\section*{The question}

Titanium dioxide grows in a trench from titanium isopropoxide (species $a$) and water (species $b$) by the overall reaction
\begin{equation}
\mathrm{Ti(OC_3H_7)_4+2\,H_2O\longrightarrow TiO_2+4\,C_3H_7OH}.
\end{equation}
Each formula unit of oxide consumes $n_a=1$ alkoxide molecule and $n_b=2$ water molecules. Let $R$ be the number of formula units deposited per unit area and time. Growth is called superconformal where $R$ increases with depth.

The trench has parallel walls a distance $w$ apart and is unbounded along its length. The depth $z$ runs from the mouth, $z=0$, to the floor, $z=L$. The temperature $T$ is uniform, the gas is ideal, the state is steady, and the shape of the trench is held fixed. The partial pressures $P_i(z)$, with $i=a,b$, are positive, uniform across the width, and equal to $P_{i0}$ at the mouth. Each reactant moves along $z$ through the gas, independently of the other, with its own trench diffusivity $D_i$.

In the model, walls and floor carry one kind of site. A site is empty, holds one intact $a$, or holds one intact $b$, with probabilities $\theta_0$, $\theta_a$ and $\theta_b$. Adsorbed molecules have no interaction energy and do not migrate, and adsorption stays at equilibrium with the local gas. The rate-limiting step is the reaction of an adsorbed $a$ with a neighbouring adsorbed $b$. The later steps, including the uptake of the second water molecule, are instantaneous, and the alcohol occupies no sites.

We shall prove twice that $R$ rises with depth if and only if
\begin{equation}\label{eq:S}
S\equiv(2\theta_a-1)\frac{n_a}{D_aP_a}+(2\theta_b-1)\frac{n_b}{D_bP_b}>0,
\end{equation}
with coverages and pressures taken at the depth in question. Answer each prediction before reading on.

\section*{Route 1: rate equations and a flux balance}

\subsection*{The rate law}

Species $i$ adsorbs at the rate $\kappa_iP_i\theta_0$ per site and desorbs at the rate $\delta_i\theta_i$. Equating the two gives $\theta_i=K_iP_i\theta_0$, where $K_i=\kappa_i/\delta_i$. Write $x=K_aP_a$ and $y=K_bP_b$. The condition $\theta_0+\theta_a+\theta_b=1$ then fixes the competitive Langmuir coverages,
\begin{equation}\label{eq:theta}
\theta_a=\frac{x}{1+x+y},\qquad \theta_b=\frac{y}{1+x+y}.
\end{equation}
Mass action for the rate-limiting step, with a rate constant $k_r$, gives
\begin{equation}\label{eq:rate}
R=k_r\theta_a\theta_b=\frac{k_r\,xy}{(1+x+y)^2}.
\end{equation}

\begin{quote}
\textbf{Predict.} Hold $P_b$ fixed and raise $P_a$ from zero without limit. Does $R$ keep rising, level off, or pass through a maximum?
\end{quote}

It passes through a maximum. At small $x$ the rate is proportional to $x$, while at large $x$ it falls as $1/x$ because the alkoxide displaces water from the sites. To locate the turn, take the logarithm of \eqref{eq:rate},
\begin{equation}
\ln R=\ln k_r+\ln x+\ln y-2\ln(1+x+y),
\end{equation}
and differentiate with respect to $\ln x$ and $\ln y$. The reaction orders are
\begin{equation}\label{eq:orders}
\frac{\partial\ln R}{\partial\ln P_a}=1-2\theta_a,\qquad
\frac{\partial\ln R}{\partial\ln P_b}=1-2\theta_b.
\end{equation}
A reactant that covers more than half of the sites has a negative order: lowering its pressure speeds up growth.

\subsection*{The pressure gradients}

Let $F_i(z)$ be the downward flux of molecules per unit area of the trench opening. Per unit length of trench, a slice of thickness $dz$ has an opening $w$ and a wall area $2\,dz$. Conservation of molecules in the slice and at the floor requires
\begin{equation}\label{eq:balance}
\frac{dF_i}{dz}=-\frac{2n_iR}{w},\qquad F_i(L)=n_iR(L).
\end{equation}

\begin{quote}
\textbf{Predict.} Does the ratio $F_b/F_a$ depend on the depth, on the diffusivities, or on neither?
\end{quote}

It depends on neither, because the net flow through a plane feeds the oxide that grows below that plane. Integrating \eqref{eq:balance} upward from the floor gives
\begin{equation}\label{eq:J}
F_i=n_iJ,\qquad J(z)=R(L)+\frac{2}{w}\int_z^L R(z')\,dz'>0,
\end{equation}
so that $F_b/F_a=n_b/n_a$. The number density of species $i$ is $P_i/k_BT$, with $k_B$ the Boltzmann constant, and Fick's law reads $F_i=-(D_i/k_BT)\,dP_i/dz$. Hence
\begin{equation}\label{eq:grad}
\frac{d\ln P_i}{dz}=-k_BT\,J\,\frac{n_i}{D_iP_i}.
\end{equation}
Both pressures fall with depth. The quantity $n_i/(D_iP_i)$ measures how fast each falls in relative terms.

\begin{quote}
\textbf{Predict.} Must the profile $J(z)$ be known before the sign of $dR/dz$ can be read from the local pressures?
\end{quote}

No, since $J$ is a positive factor common to both gradients. The chain rule multiplies each order in \eqref{eq:orders} by its gradient in \eqref{eq:grad} and adds the products:
\begin{equation}\label{eq:result1}
\frac{d\ln R}{dz}=k_BT\,J\left[(2\theta_a-1)\frac{n_a}{D_aP_a}+(2\theta_b-1)\frac{n_b}{D_bP_b}\right]=k_BT\,J\,S.
\end{equation}
Thus $dR/dz$ has the sign of $S$, which proves \eqref{eq:S}.

\section*{Route 2: random walks and statistical weights}

\subsection*{Counting the missing molecules}

Divide the trench into cells $j=1,\dots,M$ of height $h=L/M$, at depths $z_j=jh$. Cell $0$ is the reservoir at the mouth. A molecule hops to each neighbouring cell at the rate $\Gamma_i=D_i/h^2$, which gives a free walker the mean square displacement $2D_it$ in a time $t$. No hop passes through the floor, and a hop into cell $0$ ends the walk.

We use the gambler's-ruin theorem: an unbiased walk that starts at $l$, between $0$ and $j$, reaches $j$ before $0$ with probability $l/j$.

\begin{quote}
\textbf{Predict.} A non-reacting walker starts in cell $l$. How does the mean total time that it spends in cell $j$ depend on $l$ when $l\ge j$?
\end{quote}

It does not depend on $l$, because the walker must pass through $j$ on its way out. While in $j$, it hops toward the mouth at the rate $\Gamma_i$, and from $j-1$ it escapes without returning with probability $1/j$. A hop toward the floor is followed by a return, since the trench is closed. The rate of leaving $j$ for good is therefore $\Gamma_i/j$, and the mean total time spent there is $j/\Gamma_i$. A walker that starts at $l<j$ reaches $j$ with probability $l/j$, so its mean time there is $l/\Gamma_i$. The two cases combine into
\begin{equation}\label{eq:tau}
\tau_{jl}=\frac{\min(j,l)}{\Gamma_i}.
\end{equation}

Per unit length of trench, cell $l$ deposits oxide at the rate $q_l=2hR_l$, and the last cell has the additional floor term $wR_M$. Now mark each consumed molecule instead of removing it, and let it walk on without reacting again. Marked and unmarked molecules together fill the trench as a non-reacting gas would, at the uniform pressure $P_{i0}$. The marked ones are therefore the deficit caused by growth.

Marked molecules appear in cell $l$ at the rate $n_iq_l$. By Little's law, a steady mean population equals the rate of arrival times the mean time of stay, so cell $j$ holds $\sum_l n_iq_l\tau_{jl}$ of them. Dividing by the cell volume $wh$ and multiplying by $k_BT$ converts this number into a pressure deficit:
\begin{equation}\label{eq:line}
P_i=P_{i0}-\frac{n_ik_BT}{D_i}\,U,\qquad U_j=\frac{h}{w}\sum_{l=1}^{M}\min(j,l)\,q_l.
\end{equation}
One depletion variable $U$ thus fixes both pressures. It increases strictly with depth, because $U_{j+1}-U_j=(h/w)\sum_{l>j}q_l>0$. In the limit $h\to0$ it becomes
\begin{equation}\label{eq:U}
U(z)=\frac{2}{w}\int_0^L\min(z,z')\,R(z')\,dz'+zR(L),
\end{equation}
whose slope is at least $R(L)$ and hence positive. It remains to find whether $R$ increases with $U$.

\subsection*{Weighing the states of two sites}

Two neighbouring sites have nine joint states. In the grand canonical ensemble, each adsorbed molecule contributes a factor proportional to $\exp(\mu_i/k_BT)$ to the weight of a state, where $\mu_i$ is its chemical potential. For an ideal gas this factor is proportional to $P_i$, and we write it as $K_iP_i$. A state with $N_a$ alkoxide molecules and $N_b$ water molecules has the weight
\begin{equation}
W=(K_aP_a)^{N_a}(K_bP_b)^{N_b}.
\end{equation}
The reactive states are $ab$ and $ba$. Each reacts with a fixed probability per unit time, so $R$ is proportional to the probability $p$ of finding one of them. This $p$ is their summed weight divided by the summed weight of all nine states.

By \eqref{eq:line}, each weight changes with depletion according to
\begin{equation}
\frac{d\ln W}{dU}=-k_BT\,G,\qquad G=N_a\frac{n_a}{D_aP_a}+N_b\frac{n_b}{D_bP_b}.
\end{equation}

\begin{quote}
\textbf{Predict.} Every occupied state loses weight as $U$ grows. How can the reactive states become more probable?
\end{quote}

They gain probability when they lose weight more slowly than the ensemble as a whole. For any set of states, the logarithmic derivative of the summed weight is $-k_BT$ times the weighted mean of $G$ over that set. Applying this to the numerator and the denominator of $p$ gives
\begin{equation}\label{eq:means}
\frac{d\ln p}{dU}=k_BT\left(\langle G\rangle_{\rm all}-\langle G\rangle_{\rm reactive}\right).
\end{equation}
Both means follow by counting. Two sites hold on average $2\theta_a$ alkoxide molecules and $2\theta_b$ water molecules, whereas a reactive pair holds one of each. Therefore
\begin{equation}\label{eq:result2}
\frac{d\ln R}{dU}=k_BT\left[(2\theta_a-1)\frac{n_a}{D_aP_a}+(2\theta_b-1)\frac{n_b}{D_bP_b}\right]=k_BT\,S.
\end{equation}
Since $U$ increases with depth, this proves \eqref{eq:S} again. Differentiating \eqref{eq:U} gives $dU/dz=J$, so \eqref{eq:result1} and \eqref{eq:result2} agree in magnitude as well as in sign.

\section*{What each route assumes}

Both routes use the premises of the opening section: a steady, isothermal trench of fixed shape, independent one-dimensional transport through the gas, one overall stoichiometry, and equilibrium competition for one kind of site.

\begin{quote}
\textbf{Predict.} Which derivation stands unchanged if the diffusivities vary with depth?
\end{quote}

Route 1 does. Its own premises are mass action for adsorption and desorption, the product law \eqref{eq:rate}, and Fick's law without cross terms. It neither differentiates nor integrates $D_i$, so \eqref{eq:result1} holds with local values $D_i(z)$.

Route 2 replaces these premises by microscopic ones: Gibbs weights for independent sites, a fixed reaction probability per unit time for an $ab$ pair, and independent unbiased hops in the limit of small cells. The product law is then a consequence, since $p=2\theta_a\theta_b$. The hop rate is the same in every cell, which restricts this derivation to constant $D_i$ and yields the finite relation \eqref{eq:line} between the pressures.

Route 2 also separates the integers in the criterion. The $n_i$ come from the overall reaction. In $2\theta_i-1$, the $2$ counts the sites of the reacting group and the $1$ counts the molecules of species $i$ in it. If the rate-limiting step needed one $a$ and two $b$ on three sites, \eqref{eq:means} would give the coefficients $3\theta_a-1$ and $3\theta_b-2$ instead.

\section*{Using the criterion}

\begin{quote}
\textbf{Predict.} Is an alkoxide coverage above one half enough for superconformal growth?
\end{quote}

It is not. Because $\theta_a+\theta_b<1$, at most one term of $S$ is positive, and $S>0$ needs one coverage above one half. If that coverage is $\theta_a$, then $0<2\theta_a-1<1-2\theta_b$, so $S>0$ also needs $n_a/(D_aP_a)>n_b/(D_bP_b)$. The reactant that crowds the surface must be the one that is depleted faster in relative terms.

To follow the criterion down the trench, take constant $D_i$ and define
\begin{equation}
U_0=\frac{D_aP_{a0}}{n_ak_BT},\qquad s=\frac{U}{U_0},\qquad
\rho=\frac{n_bD_aP_{a0}}{n_aD_bP_{b0}}.
\end{equation}
With $x_0$ and $y_0$ the values at the mouth, \eqref{eq:line} becomes $x=x_0(1-s)$ and $y=y_0(1-\rho s)$. Inserting \eqref{eq:theta} into \eqref{eq:result2} gives
\begin{equation}\label{eq:slope}
\frac{d\ln R}{ds}=\frac{2\theta_a-1}{1-s}+\rho\,\frac{2\theta_b-1}{1-\rho s}
=\frac{(1-\rho)(x-y)-(1+\rho)+2\rho s}{(1-s)(1-\rho s)(1+x+y)}.
\end{equation}

\begin{quote}
\textbf{Predict.} Can the rate first fall with depth and then rise again?
\end{quote}

It cannot. The denominator is positive and the numerator is linear in $s$. For $\rho<1$ the alkoxide would run out at $s=1$, where the numerator is $-(1-\rho)(1+y)$. For $\rho>1$ the water would run out at $s=1/\rho$, where it is $-(\rho-1)(1+x)$. Both values are negative, and for $\rho=1$ the numerator is $-2(1-s)$, negative throughout. Hence $S$ changes sign at most once, from positive to negative, and $S>0$ at the floor implies $S>0$ at every smaller depth. If $S>0$ at the mouth, $R(s)$ has its maximum at
\begin{equation}\label{eq:star}
s_*=\frac{(1-\rho)(x_0-y_0)-(1+\rho)}{(1-\rho)(x_0-\rho y_0)-2\rho}.
\end{equation}

To convert $s$ into depth, combine $dJ/dz=-2R/w$ with $dU/dz=J$ to get $J\,dJ/dU=-2R/w$. Integrating from the floor, where $s=s_L$ and $J=R(s_L)$, gives
\begin{equation}\label{eq:depth}
J(s)^2=R(s_L)^2+\frac{4U_0}{w}\int_s^{s_L}R(s')\,ds',\qquad
z(s)=U_0\int_0^s\frac{ds'}{J(s')}.
\end{equation}

\section*{A model titanium dioxide process}

Take a trench of width 100 nm at 500 K, with mouth pressures of 2 Pa for the alkoxide and 10 Pa for water. The molecular masses $m_a$ and $m_b$ are 284.2 amu and 18.02 amu. Assume $K_a=$ 5 Pa$^{-1}$, $K_b=$ 0.1 Pa$^{-1}$ and $k_r=$ 100 nm$^{-2}$\,s$^{-1}$. Assume also free-molecular diffusivities $D_i=gw\sqrt{8k_BT/(\pi m_i)}$ with the geometric factor $g=$ 1. The results below belong to this model system.

The diffusivities are $D_a=$ 19.3 mm$^2$/s and $D_b=$ 76.6 mm$^2$/s, so $\rho=$ 0.101. At the mouth the alkoxide term of \eqref{eq:slope} is 0.667 and the water term is −0.0839. Their sum is positive, and growth is superconformal there. Equation \eqref{eq:star} gives $s_*=$ 0.804.

Choose the trench whose floor lies at $s_L=s_*$, which has the largest ratio of floor rate to mouth rate that these mouth pressures allow. Numerical integration of \eqref{eq:depth} gives $L=$ 6.32 $\mu$m and the following profile.

\begin{center}
\begin{tabular}{cccccc}
\hline
$s$ & $z/w$ & $\theta_a$ & $\theta_b$ & $d\ln R/ds$ & $R/R(0)$\\
\hline
0 & 0 & 0.833 & 0.0833 & 0.583 & 1\\
$s_*/2$ & 19.7 & 0.753 & 0.121 & 0.767 & 1.31\\
$s_*$ & 63.2 & 0.506 & 0.237 & 0 & 1.72\\
\hline
\end{tabular}
\end{center}

The water coverage rises with depth although the water pressure falls, because the alkoxide releases sites. At the maximum, $\theta_a$ is still above one half, as its term must cancel the negative water term.

Assume that the film has the density of rutile, with two formula units in a tetragonal cell. The compiled lattice constants $a_0=$ 4.59308 \AA{} and $c_0=$ 2.95889 \AA{} (Burdett 1987) give a volume per formula unit $\Omega=a_0^2c_0/2=$ 0.0312 nm$^3$. The film thickens at the speed $\Omega R$, which is 0.217 nm/s at the mouth and 0.374 nm/s at the floor.

\begin{quote}
\textbf{Predict.} Lowering the water pressure at the mouth to 0.5 Pa raises the alkoxide coverage there to 0.905. Does growth stay superconformal?
\end{quote}

It does not. Now $\rho=$ 2.01, which exceeds 1, so water is depleted faster in relative terms. At the mouth $d\ln R/ds=$ −1.19. Since $S$ cannot change from negative to positive, the rate falls from the mouth all the way to the floor.

The plot below shows $R/R(0)$ against the depletion $s$, which increases with depth up to its floor value $s_L$, for three water pressures at the mouth and fixed $P_{a0}=$ 2 Pa. At $P_{b0}=$ 10 Pa the rate climbs to 1.72 times its mouth value at $s_*=$ 0.804 and then drops as the alkoxide runs out, and at 2 Pa the maximum is lower. At 0.5 Pa the rate falls from the start and would vanish at $s=1/\rho=$ 0.496, where the water is exhausted.

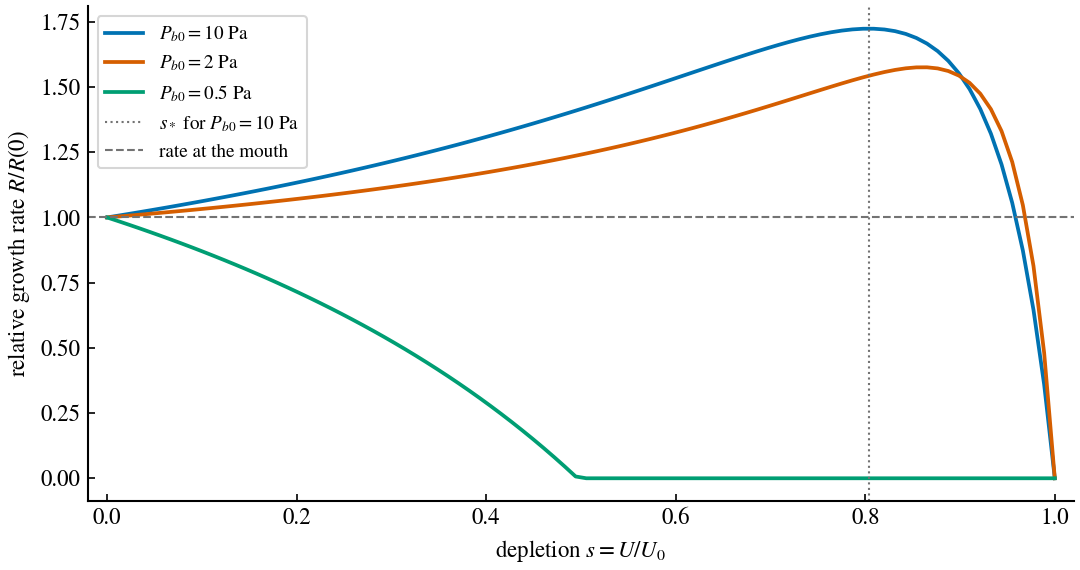

